# Channelled acceptance of a divergent beam in a harmonic axial channel

## Premises

**Student:** If a channel has a critical angle $\psi_c$, I would count the ions that arrive at less than $\psi_c$ to the axis and call them channelled. Why is there more to it?

**Lecturer:** The angle fixes the transverse kinetic energy of an ion, the entry point fixes its transverse potential energy, and the critical value applies to their sum. We want the fraction $f$ of the beam for which that sum lies below the critical value.

Put the $z$ axis along the centre line of a channel, let the crystal fill $z>0$, and write $\mathbf r=(x,y)$ for the transverse position. An incoming ion has mass $M$, kinetic energy $E$ and momentum $p=\sqrt{2ME}$. Describe its direction by the two-component vector $\boldsymbol\psi=\mathbf p_\perp/p$, whose magnitude $\psi$ is the sine of the angle to the axis. There are five premises.

1. **Motion.** The ions move independently, classically and non-relativistically. Angles are small, so we identify $\psi$ with the angle itself and let its components range over the whole plane. The crystal has an abrupt surface and acts through a static continuum potential $U(\mathbf r)$ that does not depend on $z$.
2. **Channel.** Out to a critical radius $r_c$ the potential is harmonic, $U=U_c\,r^2/r_c^2$, with its zero on the centre line.
3. **Entry points.** They are distributed uniformly over the disc $r\le r_c$.
4. **Beam.** The distribution of $\boldsymbol\psi$ is a circularly symmetric Gaussian centred on the axis and independent of the entry point. Its total mean square angle is $W^2=\langle\psi_x^2+\psi_y^2\rangle$.
5. **Criterion.** An ion is accepted if its transverse energy just inside the surface is less than $U_c$.

The critical angle is defined by

$$U_c=E\psi_c^2 . \tag{1}$$

The small-angle premise then requires $\psi_c\ll1$ and $W\ll1$.

**Student:** Why a circular well? Suppose the channel is bounded by four identical rows of atoms at the corners of a square and has just the fourfold symmetry of that square.

**Lecturer:** Expand a smooth potential about a minimum on the centre line. The linear terms vanish, and the quadratic terms have the form $c_1x^2+2c_2xy+c_3y^2$. A quarter turn, $(x,y)\to(-y,x)$, changes this into $c_3x^2-2c_2xy+c_1y^2$. Fourfold symmetry makes the two forms equal, so $c_1=c_3$ and $c_2=0$, and the quadratic part is proportional to $r^2$. Premise 2 defines our model by keeping that form all the way to $r_c$.

## The transverse energy

**Student:** You speak of a transverse energy as though it were conserved separately. Why should it be?

**Lecturer:** Inside the crystal the potential does not depend on $z$, so the transverse motion obeys its own equation, $M\ddot{\mathbf r}=-\nabla U$. Take the scalar product with $\dot{\mathbf r}$:

$$\frac{d}{dt}\left(\tfrac12M\dot{\mathbf r}^2+U\right)=\dot{\mathbf r}\cdot\left(M\ddot{\mathbf r}+\nabla U\right)=0 .$$

The quantity $E_\perp=p_\perp^2/2M+U(\mathbf r)$ is therefore constant along the path, and we may evaluate it just inside the surface.

The transverse force is finite, and the time needed to cross an abrupt surface is zero, so the crossing gives no transverse impulse. Both $\mathbf r$ and $\mathbf p_\perp$ keep their incoming values. Since $p_\perp^2/2M=p^2\psi^2/2M=E\psi^2$, an ion that enters at radius $r$ with angle $\psi$ has

$$E_\perp=E\psi^2+U_c\,\frac{r^2}{r_c^2}. \tag{2}$$

**Student:** Then an ion that arrives parallel to the axis, but off centre, acquires transverse energy from nowhere.

**Lecturer:** It takes it from the longitudinal motion. The potential step at the surface exerts a force along $z$. With zero potential outside, conservation of total energy gives $p_z^2/2M=E-E_\perp$ inside. For an accepted ion $E_\perp<E\psi_c^2\ll E$, so this is positive and the ion does enter.

Now divide (2) by $U_c$ and use (1). With

$$u=\frac{r^2}{r_c^2},\qquad s=\frac{\psi^2}{\psi_c^2},\qquad \varepsilon=\frac{E_\perp}{U_c},$$

the acceptance criterion becomes

$$\varepsilon=u+s<1 . \tag{3}$$

On the centre line, where $u=0$, this is your condition $\psi<\psi_c$. At any other entry point the allowed angle is smaller, $\psi<\psi_c\sqrt{1-u}$, and it shrinks to zero at the rim.

## What the criterion guarantees

**Student:** I care whether the ion stays inside the channel. Is (3) the same as never reaching $r_c$?

**Lecturer:** It is a sufficient condition. The transverse kinetic energy cannot be negative, so $U(\mathbf r)\le E_\perp$ along the whole path, which means $r^2/r_c^2\le\varepsilon$. An ion with $\varepsilon<1$ cannot reach the rim.

To see whether it is necessary, solve the motion. The force is $-2U_c\mathbf r/r_c^2$, so both coordinates oscillate with the angular frequency

$$\omega=\sqrt{\frac{2U_c}{Mr_c^2}}=\frac{v\psi_c}{r_c},\qquad v=\sqrt{\frac{2E}{M}} .$$

Write $\boldsymbol\rho=\mathbf r/r_c$ for the scaled position and $\mathbf a=\boldsymbol\psi/\psi_c$ for the scaled entry angle. The initial transverse velocity is $v\boldsymbol\psi$, so the initial value of $\dot{\boldsymbol\rho}$ is $v\boldsymbol\psi/r_c=\omega\mathbf a$. For an entry point $\boldsymbol\rho_0$, and as long as the ion is inside the disc,

$$\boldsymbol\rho(t)=\boldsymbol\rho_0\cos\omega t+\mathbf a\sin\omega t . \tag{4}$$

If $\boldsymbol\rho_0$ and $\mathbf a$ are parallel, the orbit is a line through the centre with squared amplitude $u+s=\varepsilon$, and the ion reaches the rim whenever $\varepsilon\ge1$. If they are perpendicular and of equal length, the orbit is a circle with $\rho^2=u=\varepsilon/2$.

**Student:** So with $u=s=3/4$ the ion can circle inside the channel, although $\varepsilon=3/2$ and you reject it.

**Lecturer:** Yes, the criterion is sufficient but not necessary. Our $f$ is the fraction that enters below the critical transverse energy. Within the model it is a lower bound on the fraction that never reaches the rim.

## The two distributions

**Student:** Uniform entry points favour large radii, because there is more area out there. Doesn't that spoil any simple distribution of the potential energy?

**Lecturer:** The area and the potential both grow as $r^2$, and that makes the distribution simple. The probability of entering between $r$ and $r+dr$ is the area of the ring divided by the area of the disc:

$$\frac{2\pi r\,dr}{\pi r_c^2}=d\!\left(\frac{r^2}{r_c^2}\right)=du .$$

The scaled potential energy $u$ is therefore uniform, with density

$$P_u(u)=1,\qquad 0\le u\le1, \tag{5}$$

and mean $1/2$. This step uses both the quadratic form of the well and the two dimensions of the entry plane.

**Student:** And for the beam I suppose you write $\exp(-\psi^2/2W^2)$.

**Lecturer:** That would make $W$ the standard deviation of one component. Premise 4 defines $W^2$ as the sum over both components, so each has variance $\sigma^2=W^2/2$. The product of the two one-dimensional Gaussians is

$$P_\psi(\psi_x,\psi_y)=\frac{1}{2\pi\sigma^2}\,e^{-\psi^2/2\sigma^2}=\frac{1}{\pi W^2}\,e^{-\psi^2/W^2}. \tag{6}$$

Along either axis this falls to half its peak at $\psi=W\sqrt{\ln2}$. A divergence quoted as a standard deviation per axis therefore converts by $W=\sqrt2\,\sigma$, and one quoted as a full width at half maximum converts by $W=\mathrm{FWHM}/(2\sqrt{\ln2})$.

Criterion (3) does not involve the azimuth of $\boldsymbol\psi$, so we integrate over it. The probability of an angle between $\psi$ and $\psi+d\psi$ is

$$\frac{2\pi\psi\,d\psi}{\pi W^2}\,e^{-\psi^2/W^2}=e^{-\psi^2/W^2}\,\frac{d(\psi^2)}{W^2}.$$

Substitute $\psi^2=s\psi_c^2$ and define

$$q=\frac{W^2}{\psi_c^2}=\frac{EW^2}{U_c}. \tag{7}$$

The scaled kinetic energy $s$ then has the exponential density

$$P_s(s)=\frac1q\,e^{-s/q},\qquad s\ge0 . \tag{8}$$

Its integral is 1 and its mean is $q$, which returns $\langle\psi^2\rangle=q\psi_c^2=W^2$ as required. Thus $q$ is the mean transverse kinetic energy of the incoming beam in units of the critical energy.

## The accepted fraction

**Student:** Can I now multiply the probability of a good position by the probability of a good angle?

**Lecturer:** No, because the range of good angles depends on the position. What factorises, by the independence in premise 4, is the joint density $P_u(u)P_s(s)$. We have to integrate it over the triangle $u\ge0$, $s\ge0$, $u+s<1$.

Fix the entry point first. The probability that the angle is small enough is

$$A(u)=\int_0^{1-u}\frac{e^{-s/q}}{q}\,ds=1-e^{-(1-u)/q}. \tag{9}$$

Next average over entry points with (5), and substitute $w=1-u$, the margin left below the critical energy:

$$f=\int_0^1A(u)\,du=1-\int_0^1e^{-w/q}\,dw .$$

The remaining integral is $\left[-q\,e^{-w/q}\right]_0^1=q\,(1-e^{-1/q})$. Hence

$$\boxed{\,f=1-q\left[1-e^{-1/q}\right],\qquad q=\frac{W^2}{\psi_c^2}\,} \tag{10}$$

**Student:** The radius of the channel has disappeared, and so has the mass of the ion. Shouldn't a wider channel accept more?

**Lecturer:** At fixed $U_c$, changing $r_c$ rescales the well and the entry disc together and leaves (5) unchanged. The mass sets the time scale of the orbit (4), but it does not appear in the entry energy (2). The ion and the crystal enter (10) through $U_c$, and the beam enters through $EW^2$.

## Two other ways to count

**Student:** I would have sorted the ions by angle first. Does that give the same answer?

**Lecturer:** At a fixed $s<1$ the accepted entry points are those with $u<1-s$. By (5) they make up the fraction

$$B(s)=1-s=1-\frac{\psi^2}{\psi_c^2},$$

and for $s\ge1$ there are none. This is also the acceptance of a parallel beam tilted by $\psi$. Averaging it with (8) gives

$$f=\frac1q\int_0^1(1-s)\,e^{-s/q}\,ds . \tag{11}$$

Integrate by parts:

$$f=\Big[-(1-s)\,e^{-s/q}\Big]_0^1-\int_0^1e^{-s/q}\,ds=1-q\left(1-e^{-1/q}\right).$$

That is (10) again. Your original count amounts to replacing the weight $1-s$ in (11) by 1, and it gives

$$f_{\rm ang}=1-e^{-1/q}. \tag{12}$$

Since $1-s<1$ for every $s>0$, this angular count is larger than $f$ for every $q>0$.

**Student:** Both calculations count the accepted ions. Can you count the rejected ones and show that nothing is missing?

**Lecturer:** For that we need the density $g(\varepsilon)$ of the transverse energy. The density of a sum of independent variables is the convolution of their densities. Here $u$ cannot exceed 1, and it cannot exceed $\varepsilon$ because $s\ge0$. Therefore

$$g(\varepsilon)=\int_0^{\min(\varepsilon,1)}\frac{e^{-(\varepsilon-u)/q}}{q}\,du .$$

The antiderivative with respect to $u$ is $e^{-(\varepsilon-u)/q}$, and inserting the limits gives

$$g(\varepsilon)=\begin{cases}1-e^{-\varepsilon/q}, & 0\le\varepsilon\le1,\\[2pt] \left(e^{1/q}-1\right)e^{-\varepsilon/q}, & \varepsilon>1 .\end{cases} \tag{13}$$

The two branches meet at $\varepsilon=1$. The rejected fraction is the integral of the second branch:

$$\int_1^\infty g\,d\varepsilon=\left(e^{1/q}-1\right)q\,e^{-1/q}=q\left(1-e^{-1/q}\right). \tag{14}$$

This and (10) add up to 1.

## Narrow and broad beams

**Student:** For a narrow beam the Gaussian tail beyond $\psi_c$ is exponentially small. Surely the loss is exponentially small too.

**Lecturer:** Write (10) as

$$f=1-q+q\,e^{-1/q}. \tag{15}$$

As $q\to0$ the last term vanishes faster than any power of $q$. The acceptance tends to 1, but the loss approaches $q=W^2/\psi_c^2$, which is quadratic in the divergence.

The rejection probability $1-A(u)=e^{-(1-u)/q}$ from (9) shows where this loss arises. An ion that enters near the rim has a margin $1-u$ close to zero, so an angle far below $\psi_c$ is enough to reject it. For $q\le1$, take the outer ring $1-q<u\le1$, which holds the fraction $q$ of all entry points. The ions rejected in that ring make up

$$\int_{1-q}^1e^{-(1-u)/q}\,du=q\left(1-e^{-1}\right)$$

of the beam. Dividing by (14) gives the share of all rejected ions that entered there:

$$S=\frac{1-e^{-1}}{1-e^{-1/q}} . \tag{16}$$

The inner edge of the ring is at $r=r_c\sqrt{1-q}$, so its width is the fraction $1-\sqrt{1-q}$ of the critical radius.

**Student:** At the other extreme I distrust (10). It contains a term $-q$, and $q$ grows without limit.

**Lecturer:** The bracket goes to zero at the same time. Put $\xi=1/q$ and expand the exponential:

$$f=1-\frac{1-e^{-\xi}}{\xi}=1-\left(1-\frac\xi2+\frac{\xi^2}{6}-\frac{\xi^3}{24}+\dots\right).$$

The constant terms cancel and leave

$$f=\frac1{2q}-\frac1{6q^2}+\frac1{24q^3}-\dots$$

For a broad beam, $\psi_c\ll W\ll1$, the leading term is

$$f\simeq\frac{1}{2q}=\frac{\psi_c^2}{2W^2}. \tag{17}$$

We can bound its error. For $s\ge0$ the exponential satisfies $1-s/q\le e^{-s/q}\le1$. Insert these bounds in (11), and use $\int_0^1(1-s)\,ds=1/2$ and $\int_0^1s(1-s)\,ds=1/6$:

$$\frac1{2q}-\frac1{6q^2}\le f\le\frac1{2q}. \tag{18}$$

So (17) is an upper bound for every $q$, and $f$ falls short of it by at most the fraction $1/(3q)$ of that bound.

**Student:** My angular count (12) tends to $\psi_c^2/W^2$. Is your extra factor $1/2$ just the factor between $W^2$ and $\sigma^2$?

**Lecturer:** No, both expressions use the same $W$. For a broad beam the density (6) tends to its central value $1/(\pi W^2)$ across the whole accepted range of angles. At the entry point $u$ that range is a disc of area $\pi\psi_c^2(1-u)$ in the plane of $\boldsymbol\psi$. Multiplying density by area and averaging over entry points gives

$$f\simeq\frac{\psi_c^2}{W^2}\left(1-\langle u\rangle\right).$$

In the harmonic well $\langle u\rangle=1/2$, so on average the potential energy uses up half of the critical energy. Your result belongs to a flat-bottomed channel, in which $u=0$ at every entry point.

**Student:** Between those limits, could a little extra divergence ever help?

**Lecturer:** Differentiate (15):

$$\frac{df}{dq}=-\left[1-\left(1+\frac1q\right)e^{-1/q}\right]. \tag{19}$$

Because $e^{\xi}>1+\xi$ for $\xi>0$, the bracket is positive. The acceptance falls steadily from 1 to 0 as $q$ increases, and each value of $f$ between them belongs to a single $q$. In particular, $f=1/2$ at the root $q_{1/2}$ of $q\,(1-e^{-1/q})=1/2$, which is 0.628.

By (7), raising the energy at fixed $W$ and $U_c$ lowers the acceptance. To hold $f$ constant, the divergence must be reduced in proportion to $E^{-1/2}$.

How far does your angular count overestimate the acceptance between the narrow and the broad beam? The plot shows $f$ from (10) and $f_{\rm ang}$ from (12) against $q$ on a logarithmic axis: $f$ already falls as $1-q$ while your count is still practically 1, and at $q_{1/2}$, where $f=1/2$, your count gives 0.80. For a broad beam both tend to zero, with $f_{\rm ang}$ approaching twice $f$.

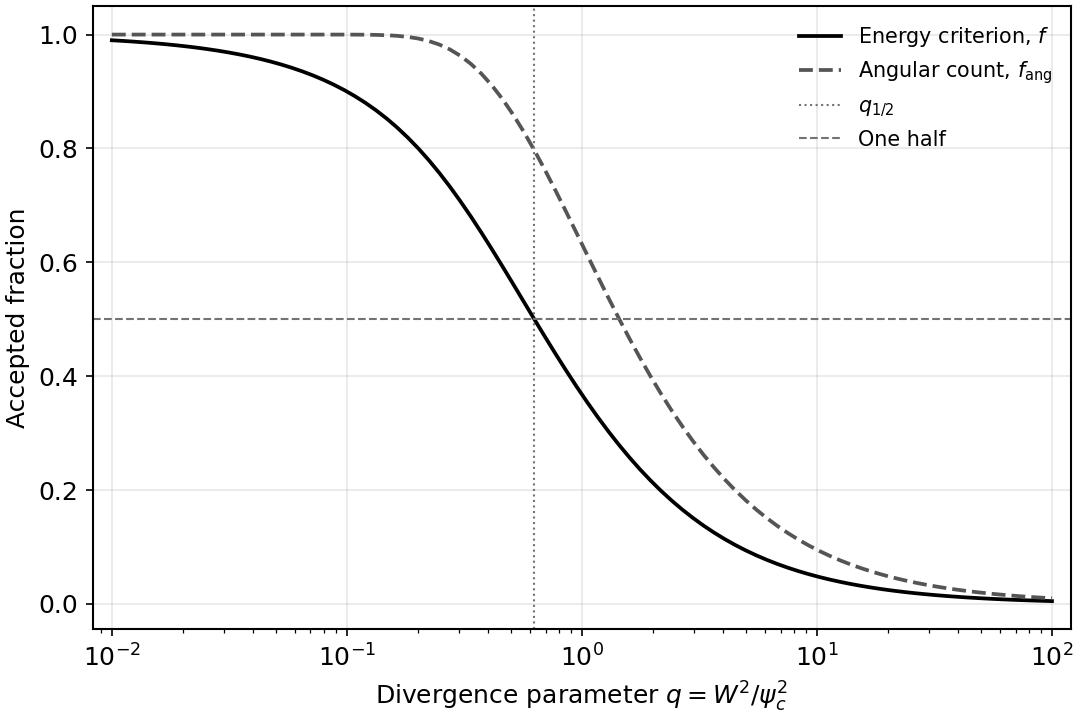

## Entry points outside the disc

**Student:** You get $f\to1$ for a parallel beam. But the beam covers the whole surface, including the places where the atomic rows end. You can't accept those ions.

**Lecturer:** Premise 3 makes $f$ a fraction of the ions that enter within $r_c$. To refer it to the whole beam, replace that premise as follows. Let each channel own a surface area $A_0\ge\pi r_c^2$, let the entry points be uniform over $A_0$, and let $U\ge U_c$ outside the disc. An ion that enters outside the disc is then rejected at any angle. An ion enters inside it with probability $\eta=\pi r_c^2/A_0$, and such ions are still uniform over the disc. The accepted fraction of the whole beam is

$$f_{\rm tot}=\eta\,f(q). \tag{20}$$

The factor $\eta$ is the acceptance of a parallel, aligned beam, and $f$ is the further reduction caused by divergence. Of an incident fluence $\Phi$, the part $\eta f\Phi$ is accepted.

**Student:** Suppose I keep your well and your entry disc but insist on a stricter threshold, $\lambda U_c$ with $0<\lambda<1$. Do I just put a smaller critical angle into (10)?

**Lecturer:** You must also shrink the critical disc. The new critical radius is $r_c\sqrt\lambda$, so $\eta=\lambda$. The new squared critical angle is $\lambda\psi_c^2$, so $q$ becomes $q/\lambda$. Equation (20) gives

$$\lambda\,f(q/\lambda)=\lambda-q\left(1-e^{-\lambda/q}\right).$$

Integrating the first branch of (13) from 0 to $\lambda$ gives the same expression. Equation (10) without a prefactor thus requires that the potential at the edge of the entry disc equal the critical energy.

**Student:** And how many of the accepted ions are still channelled at a given depth?

**Lecturer:** Our premises contain no scattering and no stopping, so $E_\perp$ keeps its entry value and the result is a statement about entry. A calculation of dechannelling needs a further premise on how $E_\perp$ changes with depth, and (13) supplies its initial distribution. The range of (10) is that of the five premises: classical small-angle motion in a harmonic continuum well, uniform entry over the critical disc, a centred circular Gaussian beam independent of the entry point, and the energy criterion (3).

## Numerical illustration: boron along Si ⟨001⟩

**Student:** Then take boron at 1 MeV along Si ⟨001⟩, with a divergence of 0.1°. What is the acceptance?

**Lecturer:** We take that divergence to be the total root mean square angle $W$, and the ion mass to be 11 amu. We represent the channel by a model well with an assumed critical energy $U_c$ of 100 eV. The results that follow belong to this model and are not measured properties of silicon. We need no value of $r_c$, since it has dropped out of (10).

The ion moves at 0.0140 times the speed of light. Equation (1) gives a critical angle of 10 mrad, and $W$ is 1.75 mrad. The speed ratio and both angles in radians are small compared with 1, as premise 1 requires.

| Quantity | Formula | Value |
|---|---|---|
| Critical angle | $\sqrt{U_c/E}$ | 0.573° |
| Mean transverse kinetic energy of the beam | $EW^2$ | 3.05 eV |
| Divergence parameter | $W^2/\psi_c^2$ | 0.0305 |
| Accepted fraction | $1-q(1-e^{-1/q})$ | 0.9695 |
| Rejected fraction | $q(1-e^{-1/q})$ | 3.05 % |
| Fraction with $\psi>\psi_c$ | $e^{-1/q}$ | 5.5 × 10⁻¹⁵ |

**Student:** So my angular count would have missed practically the whole loss.

**Lecturer:** Yes, practically all the rejected ions arrive at less than $\psi_c$ and fail because of their potential energy. By (16), 63.2 % of them enter in the outer ring whose width is 1.53 % of the critical radius. The beam is narrow, with $q\ll1$, and by (15) the acceptance exceeds $1-q$ by 1.7 × 10⁻¹⁶. The broad-beam expression (17) would give 16.4, which is above 1 and cannot be a fraction. To bring the acceptance down to one half, the divergence would have to rise to $\psi_c\sqrt{q_{1/2}}$, or 0.454°.

**Student:** What if the quoted 0.1° had meant the standard deviation along each axis?

**Lecturer:** Then $W^2$ and $q$ would both double, and (10) would give an acceptance of 93.9 %. With 0.1° as the total root mean square angle, the model channel accepts 97.0 % of the boron ions that enter within its critical radius.